# Self-bias from the extrema of an arbitrary drive waveform

I want the dc bias of a capacitive discharge behind a blocking capacitor, for a periodic drive of any shape. The claim to derive is

$$\eta=-\frac{\tilde\phi_{\max}+\varepsilon\,\tilde\phi_{\min}}{1+\varepsilon},\qquad \varepsilon=\frac{\hat U_g}{\hat U_p}.$$

Here $\tilde\phi(t)$ is the applied ac voltage, $\tilde\phi_{\max}$ and $\tilde\phi_{\min}$ are its largest and smallest values in a period, and $\hat U_g$, $\hat U_p$ are the largest voltages across the grounded and the powered sheath. The symbol $\varepsilon$ without index is this ratio; $\varepsilon_0$ is the vacuum permittivity, and $e>0$ is the elementary charge.

## Conventions and premises

Ground is the zero of potential. I count both sheath voltages as non-negative drops from the plasma to the electrode: $U_p$ is the plasma potential minus the powered electrode's potential, and $U_g$ is the plasma potential minus ground. The indices $p$ and $g$ mark the powered and the grounded side, with electrode areas $A_p$ and $A_g$.

My premises are these.

1. **Drive.** $\tilde\phi(t)$ is continuous and not constant, has period $T$ and has zero mean. The discharge is in a periodic steady state with the same period.
2. **Capacitor.** The blocking capacitor is so large that I neglect the ripple of its voltage.
3. **Bulk.** Between the sheaths lies a quasineutral bulk, and I neglect the voltage across it.
4. **Sheaths.** Each sheath is planar and laterally uniform. Its ions do not respond within a period, so their net density $n(x)$, positive minus negative singly charged ions, is constant in time and positive. Here $x$ is the distance from the electrode. Electrons are absent for $x<s(t)$ and neutralise the ions for $x>s(t)$.
5. **Floating voltages.** Electrons from the plasma reach an electrode when $s=0$ there, and not otherwise. This sharp edge is how I neglect the residual floating voltage of a collapsed sheath.
6. **Particle currents.** A positive ion current flows to each electrode throughout the period. Negative ions do not reach the electrodes, and the electrodes emit no electrons.
7. **Charge per period.** I neglect the ion charge lost to the electrodes in one period against the net charge stored in the two sheaths.

Premise 4 admits negative ions, because only the net ion density enters the space charge.

## Step 1: the voltage at the powered electrode

The generator voltage is $\tilde\phi(t)$. With $u_C$ the voltage drop across the capacitor, counted from the generator to the electrode, the electrode potential is

$$V(t)=\tilde\phi(t)-u_C .$$

By premise 2, $u_C$ is constant in the steady state. I call $\eta=-u_C$, so

$$V(t)=\tilde\phi(t)+\eta. \tag{1}$$

Since $\tilde\phi$ has zero mean, $\eta$ is the time average of $V$. It is the dc self-bias, with its sign.

The same potential follows from the path through the discharge. Starting at ground, I rise by $U_g$ to the plasma, cross the bulk without a voltage, and descend by $U_p$ to the powered electrode. Hence

$$\tilde\phi(t)+\eta=U_g(t)-U_p(t). \tag{2}$$

This is one equation at each instant. To get $\eta$ from it, I need to know what the sheaths do when $\tilde\phi$ is extremal.

## Step 2: sheath voltage as a function of sheath charge

I take one sheath of area $A$. Its net charge is the ion charge in the region without electrons:

$$Q=eA\int_0^s n(x)\,dx. \tag{3}$$

The field vanishes at $x=s$, because the bulk is taken as field-free. Gauss's law between $x$ and $s$ gives the magnitude of the field, which points towards the electrode:

$$E(x)=\frac{e}{\varepsilon_0}\int_x^s n(x')\,dx'.$$

The sheath voltage is the integral of $E$ from $0$ to $s$. I exchange the order of integration: for a given $x'$, the variable $x$ runs from $0$ to $x'$, which contributes a factor $x'$. Thus

$$U=\frac{e}{\varepsilon_0}\int_0^s x\,n(x)\,dx. \tag{4}$$

Differentiating (3) and (4) with respect to the upper limit gives

$$\frac{dQ}{ds}=eA\,n(s),\qquad \frac{dU}{ds}=\frac{e}{\varepsilon_0}\,s\,n(s),$$

and therefore

$$\frac{dU}{dQ}=\frac{s}{\varepsilon_0A}. \tag{5}$$

Since $n>0$, the charge grows strictly with $s$. So $U$ is a function of $Q$, it is zero at $Q=0$, and it increases strictly for $Q>0$. The largest voltage of a sheath therefore occurs together with its largest charge.

## Step 3: the two sheaths share a fixed charge

The bulk is neutral, so the net charge of the whole plasma is $Q_p+Q_g$. Ionisation, recombination and attachment conserve charge. The sum changes through particles that reach the electrodes:

$$\frac{d}{dt}(Q_p+Q_g)=I_e-I_i, \tag{6}$$

where $I_i\ge0$ is the positive ion charge lost per unit time to both electrodes together, and $I_e\ge0$ is the magnitude of the electron charge lost per unit time.

In the periodic state the integral of (6) over a period vanishes. The electrons thus remove the same magnitude of charge per period as the ions; I call it $\Delta Q$. Over any part of a period, each of the two terms contributes a magnitude between $0$ and $\Delta Q$. The sum $Q_p+Q_g$ therefore varies by at most $\Delta Q$. Premise 7 neglects this amount, and I have

$$Q_p(t)+Q_g(t)=Q_{\rm tot}=\text{constant}. \tag{7}$$

Both charges are non-negative, so each lies between $0$ and $Q_{\rm tot}$.

## Step 4: each sheath collapses once per period or more often

The capacitor passes no mean current in a periodic state, because its charge returns to the same value after each period. The total current at the powered electrode's surface is the sum of particle current and displacement current. The displacement current averages to zero, because the field is periodic. Hence the mean particle current at the powered electrode is zero.

The net plasma charge is periodic too, so the mean particle currents to the two electrodes add up to zero. The mean particle current at the grounded electrode is then zero as well.

At each electrode the positive ions deliver a positive charge in every period. Electrons must cancel it. By premise 5 they can do so when $s=0$, that is, when the sheath charge is zero. So within each period there is an instant with $Q_p=0$ and another with $Q_g=0$. The two instants differ, since (7) with $Q_{\rm tot}>0$ forbids both charges to vanish together.

With (7) this fixes the range of the charge on the powered side:

$$\min_t Q_p=0,\qquad \max_t Q_p=Q_{\rm tot}. \tag{8}$$

When $Q_p=0$, the grounded sheath holds $Q_{\rm tot}$ and has its largest voltage $\hat U_g=U_g(Q_{\rm tot})$. When $Q_p=Q_{\rm tot}$, the grounded sheath is collapsed and the powered sheath has its largest voltage $\hat U_p=U_p(Q_{\rm tot})$.

## Step 5: the collapses occur at the extrema of the drive

I insert (7) into (2) and read the electrode voltage as a function of $Q_p$:

$$V=U_g(Q_{\rm tot}-Q_p)-U_p(Q_p).$$

By (5) and the chain rule,

$$\frac{dV}{dQ_p}=-\frac{s_g}{\varepsilon_0A_g}-\frac{s_p}{\varepsilon_0A_p}<0. \tag{9}$$

The inequality is strict, because $s_g$ and $s_p$ are not both zero. So $V$ falls strictly as $Q_p$ rises. The largest $V$ belongs to the smallest $Q_p$, and the smallest $V$ to the largest $Q_p$.

By (1), $V$ and $\tilde\phi$ differ by a constant, so they are extremal at the same instants. A continuous periodic function attains its extrema, so these instants exist. Together with (8) I get the following assignment:

- at $\tilde\phi=\tilde\phi_{\max}$ the powered sheath is collapsed and $U_g=\hat U_g$;
- at $\tilde\phi=\tilde\phi_{\min}$ the grounded sheath is collapsed and $U_p=\hat U_p$.

A local maximum lower than $\tilde\phi_{\max}$ has $Q_p>0$ by (9), so it collapses no sheath. This is why the global extrema enter the result and the secondary ones do not.

## Step 6: solving for the bias

Equation (2) at the two extrema reads

$$\tilde\phi_{\max}+\eta=\hat U_g, \tag{10}$$

$$\tilde\phi_{\min}+\eta=-\hat U_p. \tag{11}$$

I substitute $\hat U_g=\varepsilon\hat U_p$ in (10) and take $\hat U_p$ from (11):

$$\tilde\phi_{\max}+\eta=-\varepsilon(\tilde\phi_{\min}+\eta).$$

Collecting the terms in $\eta$ gives $(1+\varepsilon)\eta=-\tilde\phi_{\max}-\varepsilon\tilde\phi_{\min}$, hence

$$\boxed{\eta=-\frac{\tilde\phi_{\max}+\varepsilon\,\tilde\phi_{\min}}{1+\varepsilon}} \tag{12}$$

Subtracting (11) from (10) gives $\hat U_g+\hat U_p=\tilde\phi_{\max}-\tilde\phi_{\min}$. The peak-to-peak drive voltage is divided between the two sheath maxima:

$$\hat U_p=\frac{\tilde\phi_{\max}-\tilde\phi_{\min}}{1+\varepsilon},\qquad \hat U_g=\frac{\varepsilon\,(\tilde\phi_{\max}-\tilde\phi_{\min})}{1+\varepsilon}. \tag{13}$$

## What the neglected voltages would add

I can now see how the bulk and floating voltages enter. Suppose the sheath maxima still fall at the extrema of the drive. At the maximum, let the powered sheath keep a residual voltage $u_p$ and let the bulk carry $b_1$. At the minimum, let the grounded sheath keep $u_g$ and let the bulk carry $b_2$. I count bulk voltages as the potential at the powered side minus that at the grounded side. Then

$$\tilde\phi_{\max}+\eta=\hat U_g+\delta_1,\qquad \tilde\phi_{\min}+\eta=-\hat U_p+\delta_2,$$

with $\delta_1=b_1-u_p$ and $\delta_2=b_2+u_g$. The elimination of Step 6 now yields

$$\eta=-\frac{\tilde\phi_{\max}+\varepsilon\tilde\phi_{\min}}{1+\varepsilon}+\frac{\delta_1+\varepsilon\delta_2}{1+\varepsilon}. \tag{14}$$

The second term is a weighted mean of $\delta_1$ and $\delta_2$ with positive weights. Its magnitude cannot exceed the larger of $|\delta_1|$ and $|\delta_2|$. Setting both to zero returns (12).

## Reading the result

**Dependence on the sheath ratio.** At fixed waveform,

$$\frac{\partial\eta}{\partial\varepsilon}=\frac{\tilde\phi_{\max}-\tilde\phi_{\min}}{(1+\varepsilon)^2}>0.$$

The bias rises from $-\tilde\phi_{\max}$ for $\varepsilon\to0$ to $-\tilde\phi_{\min}$ for $\varepsilon\to\infty$.

**Dependence on the waveform.** For $\varepsilon=1$ the bias is $-(\tilde\phi_{\max}+\tilde\phi_{\min})/2$. It vanishes when the two extrema are opposite and equal. As a case where they are not, I take

$$\tilde\phi=\frac{\phi_0}{2}(\cos\theta+\cos2\theta),\qquad \theta=\omega t,\quad\phi_0>0 .$$

With $c=\cos\theta$ this is $\phi_0(2c^2+c-1)/2$. The maximum on $-1\le c\le1$ is $\phi_0$, at $c=1$. The minimum is at $c=-1/4$ and equals $-9\phi_0/16$. For $\varepsilon=1$ the bias is thus $-7\phi_0/32$. Reversing the sign of the waveform exchanges the roles of the extrema and gives $+7\phi_0/32$ at the same $\varepsilon$.

**A single frequency.** For $\tilde\phi=\phi_0\cos\omega t$ the extrema are $\pm\phi_0$, and (12) becomes

$$\eta=-\phi_0\,\frac{1-\varepsilon}{1+\varepsilon}. \tag{15}$$

A negative bias then requires $\varepsilon<1$, so the grounded sheath must have the smaller maximum voltage.

The sheath ratio $\varepsilon$ is varied in the figure, which shows the bias (12) in units of $\phi_0$ for the single frequency, the two-frequency waveform and its reversal, each with its shape held fixed. All three curves rise with $\varepsilon$, from $-\tilde\phi_{\max}$ towards $-\tilde\phi_{\min}$. At $\varepsilon=1$ the single-frequency bias vanishes, while the other two waveforms give biases of equal magnitude and opposite sign.

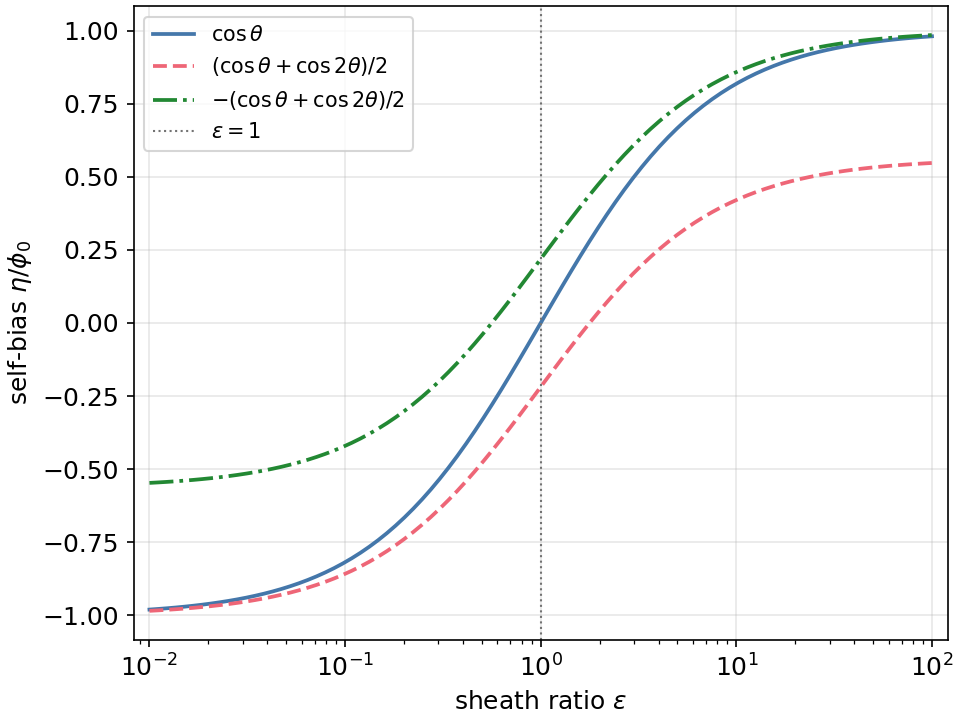

## The sheath ratio for uniform ion densities

Equation (12) needs $\varepsilon$ as an input. I obtain it for the case that the net ion density is uniform in each sheath, with values $n_p$ and $n_g$. Then (3) and (4) give $Q=eAns$ and $U=ens^2/(2\varepsilon_0)$. Eliminating $s$,

$$U=\frac{Q^2}{2e\varepsilon_0nA^2}. \tag{16}$$

Both maxima belong to the same charge $Q_{\rm tot}$, which cancels in the ratio:

$$\varepsilon=\frac{n_p}{n_g}\left(\frac{A_p}{A_g}\right)^2. \tag{17}$$

At equal densities, a smaller powered electrode gives $\varepsilon<1$ and, for a single frequency, a negative bias.

The whole cycle follows as well. With $q=Q_p/Q_{\rm tot}$, equation (16) gives $U_p=\hat U_pq^2$ and $U_g=\varepsilon\hat U_p(1-q)^2$. With $v=V/\hat U_p$, equation (2) is

$$\varepsilon(1-q)^2-q^2=v .$$

For $\varepsilon<1$, the root of this quadratic between $0$ and $1$ is

$$q=\frac{\sqrt{\varepsilon-(1-\varepsilon)v}-\varepsilon}{1-\varepsilon}. \tag{18}$$

At the largest voltage, $v=\varepsilon$, the square root is $\varepsilon$ and $q=0$. At the smallest, $v=-1$, the square root is $1$ and $q=1$. These are the two collapses of Step 4.

## Numerical illustration: a single-frequency oxygen etcher

I take a model oxygen etcher with a small powered electrode of 200 cm² facing a grounded area of 500 cm². The drive is $\phi_0\cos\omega t$ with an amplitude of 300 V at 60 MHz. The net ion densities are assumed uniform, with assumed values of 1.5 × 10¹⁰ cm⁻³ in the powered sheath and 10¹⁰ cm⁻³ in the grounded one. The results are those of this model.

Equation (17) gives $\varepsilon$ = 0.240. Equation (15) then gives the self-bias

$\eta$ = −184 V.

From (13), the largest sheath voltages are 484 V at the powered electrode and 116 V at the grounded one. The corresponding largest sheath widths, from $s=\sqrt{2\varepsilon_0U/(en)}$, are 1.89 mm and 1.13 mm.

Equation (18) supplies the sheath voltages during the half period in which the drive falls:

| $\omega t$ | $V$ (V) | $U_p$ (V) | $U_g$ (V) |
|---|---:|---:|---:|
| $0$ | 116 | 0 | 116 |
| $\pi/3$ | −33.9 | 76.1 | 42.3 |
| $\pi/2$ | −184 | 199 | 15.0 |
| $2\pi/3$ | −334 | 337 | 3.18 |
| $\pi$ | −484 | 484 | 0 |

In each row $V=U_g-U_p$, up to rounding.

Last, I test premise 7 on these numbers. The charge shared by the sheaths is $Q_{\rm tot}=en_pA_ps_p$ = 9.08 × 10⁻⁸ C, with $s_p$ the largest powered sheath width. For an assumed ion current density $J$ of 5 A/m² at both electrodes, the ion charge lost per period is $\Delta Q=J(A_p+A_g)T$ = 5.83 × 10⁻⁹ C. The ratio $\Delta Q/Q_{\rm tot}$ is 6.4 %, below one tenth. By Step 3, it bounds the relative variation of the shared charge that the derivation neglects.